Interface generation under hole accumulation: oxide charge and trap density from dark current

PROBLEM

The back surface of a p-type image-sensor layer is covered with aluminium oxide whose negative charge accumulates holes. Known positive charges qN_c per area (q is the elementary charge) are deposited on the outer face of the oxide, and the magnitude J of the dark current density collected at the front is read at T = 333 K. The readings are made up for the exercise. Each has an independent standard error δ = 0.02 pA/cm²; N_c is taken as free of error.

Reading | N_c (cm⁻²) | J (pA/cm²)
1 | 0 | 0.58
2 | 5.0 × 10¹¹ | 1.21
3 | 7.0 × 10¹¹ | 3.22
4 | 6.0 × 10¹¹ | 1.75

The layer is a silicon-like model with these assumed parameters: intrinsic density n_i = 10¹¹ cm⁻³, acceptor density N_A = 10¹⁵ cm⁻³, permittivity ε = 11.7 ε₀, and, for electrons and holes alike, capture cross-section σ = 10⁻¹⁵ cm² and thermal velocity v_th = 10⁷ cm/s. All results belong to this model, whose premises are:

P1. Carriers obey Boltzmann statistics, the hole Fermi level is flat, the acceptors are fully ionised, and the interior is neutral.
P2. The interface traps follow steady-state Shockley–Read–Hall kinetics. Their density D_it per area and energy is uniform, and energy integrals extend to ±∞.
P3. Electrons are drained to the front, so their surface density n_s is set to zero.
P4. Oxide and traps together carry a net charge −qN_f per area, independent of N_c. The field outside the oxide vanishes.
P5. All other sources add a constant current density J₀.

(a) Derive J as a function of N_c.
(b) Infer N_f, D_it and J₀ from readings 1 to 3.
(c) Propagate the errors and test the result on reading 4.
(d) Check P2 to P4 against the inferred values.

SOLUTION

(a) The forward model

Let x = (E − E_i)/(k_BT) measure the trap energy E from the intrinsic level E_i, and let p_s be the surface hole density. With generation counted positive, one trap yields pairs at the rate

σv_th (n_i² − n_s p_s)/(n_s + p_s + 2n_i cosh x).

Put n_s = 0, define s = σv_th k_BT D_it and, for p_s > 2n_i, define b > 0 by cosh b = p_s/(2n_i). The generation rate per area is

U = (s n_i/2) ∫ dx/(cosh x + cosh b), over all x.

The substitution ξ = exp(x) turns the integral into 2∫ dξ/[(ξ + exp(b))(ξ + exp(−b))] from 0 to ∞, and partial fractions give 2(b/sinh b). Hence

U = s n_i g, with g = b/sinh b. (1)

For p_s ≫ n_i, b → ln(p_s/n_i) and sinh b → p_s/(2n_i), so

U → (2/p_s) s n_i² ln(p_s/n_i). (2)

For a depleted surface, p_s = 0, the factor g is replaced by ∫ dx/(2 cosh x) = π/2.

To find p_s, let ψ(z) be the potential at depth z relative to the neutral interior. The hole density is p = N_A exp(−qψ/(k_BT)), and Poisson's equation reads εψ″ = −q(p − N_A). Multiplying by ψ′ and integrating from the interior to the surface gives, for the surface field F_s,

εF_s²/2 = k_BT N_A (y − 1 − ln y), with y = p_s/N_A.

By Gauss's law ε|F_s| = qN, where N = N_f − N_c is the excess hole number per area. Therefore, on the accumulation branch y > 1,

N² = N₀² (y − 1 − ln y), (3)

with N₀ = √(2εk_BT N_A)/q = 1.93 × 10¹⁰ cm⁻². Every generated electron is collected, so reading j is

J_j = J₀ + A g_j, with A = q s n_i. (4)

Here g_j follows from (1) and (3) at N = N_f − N_c,j.

(b) Inversion

Differences of readings remove J₀, and their ratio removes A:

(g₃ − g₂)/(g₂ − g₁) = (J₃ − J₂)/(J₂ − J₁) = 3.19. (5)

The left side contains the single unknown N_f. Solving (5) numerically gives N_f = 9.03 × 10¹¹ cm⁻², with these surface conditions:

Reading | N (cm⁻²) | p_s (cm⁻³) | b | g
1 | 9.03 × 10¹¹ | 2.20 × 10¹⁸ | 16.9 | 1.53 × 10⁻⁶
2 | 4.03 × 10¹¹ | 4.44 × 10¹⁷ | 15.3 | 6.90 × 10⁻⁶
3 | 2.03 × 10¹¹ | 1.16 × 10¹⁷ | 14.0 | 2.40 × 10⁻⁵

Then

A = (J₃ − J₁)/(g₃ − g₁) = 1.17 × 10⁵ pA/cm²,
J₀ = J₁ − A g₁ = 0.400 pA/cm²,
s = A/(q n_i) = 7.33 cm/s,
D_it = s/(σv_th k_BT) = 2.56 × 10¹⁰ cm⁻² eV⁻¹.

The trap parameters enter (4) through s, so the data fix the product σv_th D_it, and D_it scales inversely with the assumed σv_th.

Depleted, the same interface would deliver πA/2 = 1.85 × 10⁵ pA/cm². With no deposited charge, accumulation lowers this by the factor (π/2)/g₁ = 1.0 × 10⁶.

(c) Propagation of errors

All errors are treated to first order. The definition of b gives db/d ln p_s = coth b, so

m ≡ −d ln g/d ln p_s = coth b (coth b − 1/b).

Equation (3) gives d ln p_s/dN = (2/N₀²) N/(y − 1), so

h ≡ −dg/dN = (2/N₀²) m g N/(y − 1). (6)

Varying (4) yields three linear equations:

dJ_j = dJ₀ + g_j dA − A h_j dN_f. (7)

For (j, k, l) a cyclic order of (1, 2, 3), define

u_j = g_k − g_l, v_j = h_k − h_l, w_j = g_k h_l − g_l h_k, Δ = Σ w_j.

Expanding the sums shows that

Σ u_j = Σ u_j g_j = 0 and Σ u_j h_j = −Δ,
Σ v_j = Σ v_j h_j = 0 and Σ v_j g_j = Δ,
Σ w_j g_j = Σ w_j h_j = 0.

Here Δ = 4.76 × 10⁻²² cm² is not zero. Multiplying (7) by u_j, v_j or w_j and summing thus isolates one parameter at a time:

dN_f = Σ u_j dJ_j/(AΔ),
dD_it/D_it = dA/A = Σ v_j dJ_j/(AΔ), (8)
dJ₀ = Σ w_j dJ_j/Δ.

Raising one reading by δ produces these shifts:

Reading | dN_f (cm⁻²) | dD_it/D_it (%) | dJ₀ (pA/cm²)
1 | −6.1 × 10⁹ | -6.4 | 0.029
2 | 8.0 × 10⁹ | 7.4 | -0.010
3 | −1.9 × 10⁹ | -1.0 | 0.001

Independent errors add in quadrature down each column:

N_f = (9.03 × 10¹¹ ± 1.0 × 10¹⁰) cm⁻²,
D_it = (2.56 × 10¹⁰ ± 2.5 × 10⁹) cm⁻² eV⁻¹,
J₀ = (0.400 ± 0.031) pA/cm².

The correlation coefficient of N_f and D_it is Σ u_j v_j/√(Σ u_j² Σ v_j²) = 0.995: a larger oxide charge lowers every g_j, and a larger trap density compensates for it. An offset common to all readings goes entirely into J₀, because Σ u_j = Σ v_j = 0. A common gain error cancels in (5) and leaves N_f unchanged.

An error in the assumed n_i leaves (3) untouched but changes g_j by m_j g_j d ln n_i. At fixed readings it acts in (8) like dJ_j = −A m_j g_j d ln n_i in shifting A. Since D_it is proportional to A/n_i,

d ln D_it/d ln n_i = −1 − Σ v_j m_j g_j/Δ = −1.94.

An error of 5.1 % in n_i therefore shifts D_it by one standard error.

For reading 4, equation (4) predicts 1.768 pA/cm². Inserting (8) into (7), written for this reading, gives the error of the prediction as Σ c_j dJ_j, with

c_j = (w_j + g₄v_j − h₄u_j)/Δ.

Reading 4 is independent of the other three, so the difference between reading and prediction has the standard error δ√(1 + Σ c_j²) = 0.033 pA/cm². The difference is -0.018 pA/cm², within one standard error.

The deposited charge N_c is varied in the plot of J from equation (4), at T = 333 K and with N_f, D_it and J₀ fixed at the values inferred in (b). At small N_c the current lies only a little above the background J₀ = 0.400 pA/cm², and it rises ever more steeply as the deposited charge thins out the accumulated holes. The curve passes through readings 1 to 3 by construction, so only reading 4 tests it.

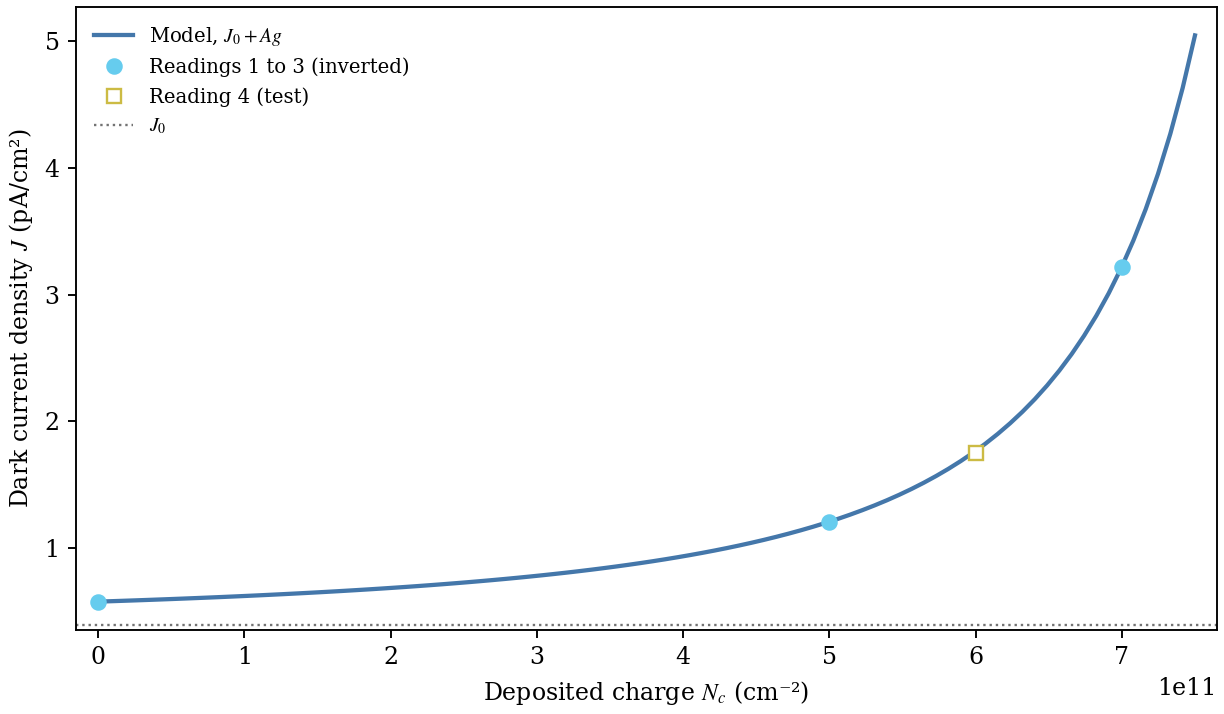

(d) Consistency of the premises

Energy limits (P2). Assume a gap E_g = 1.1 eV centred on E_i, with edges at x = ±X, where X = E_g/(2k_BT). Since cosh x + cosh b > exp(|x|)/2, the levels beyond the edges contribute less than 2 exp(−X) A = 0.0011 pA/cm² to any reading, which is below δ.

Drained electrons (P3). By P1 and the Einstein relation, drift and diffusion of electrons of density n combine into the flux Φ = −(D_n/p) d(np)/dz. Assume a diffusivity D_n = 30 cm²/s and a collector, where np = 0, at the depth L = 2000 nm. Integrating with Φ ≤ J/q and ∫ p dz = N + N_A L gives

n_s p_s/n_i² ≤ J(N + N_A L)/(q D_n n_i²).

With the largest J and the largest N this bound is 7.4 × 10⁻⁵, so n_s p_s ≪ n_i², as P3 requires.

Constant charge (P4). At n_s = 0 the electron occupancy of a trap is n_i exp(−x)/(p_s + 2n_i cosh x). For p_s ≫ n_i this is a Fermi step at x = −ln(p_s/n_i). The net negative charge number per area at reading j thus exceeds that at reading 1 by

η_j = D_it k_BT ln(p_s,1/p_s,j),

which changes the reading by −A h_j η_j. Through (8), this biases N_f, referred to reading 1, by 3.4 × 10⁹ cm⁻² and D_it by 1.1 %. Both shifts are smaller than the standard errors found in (c).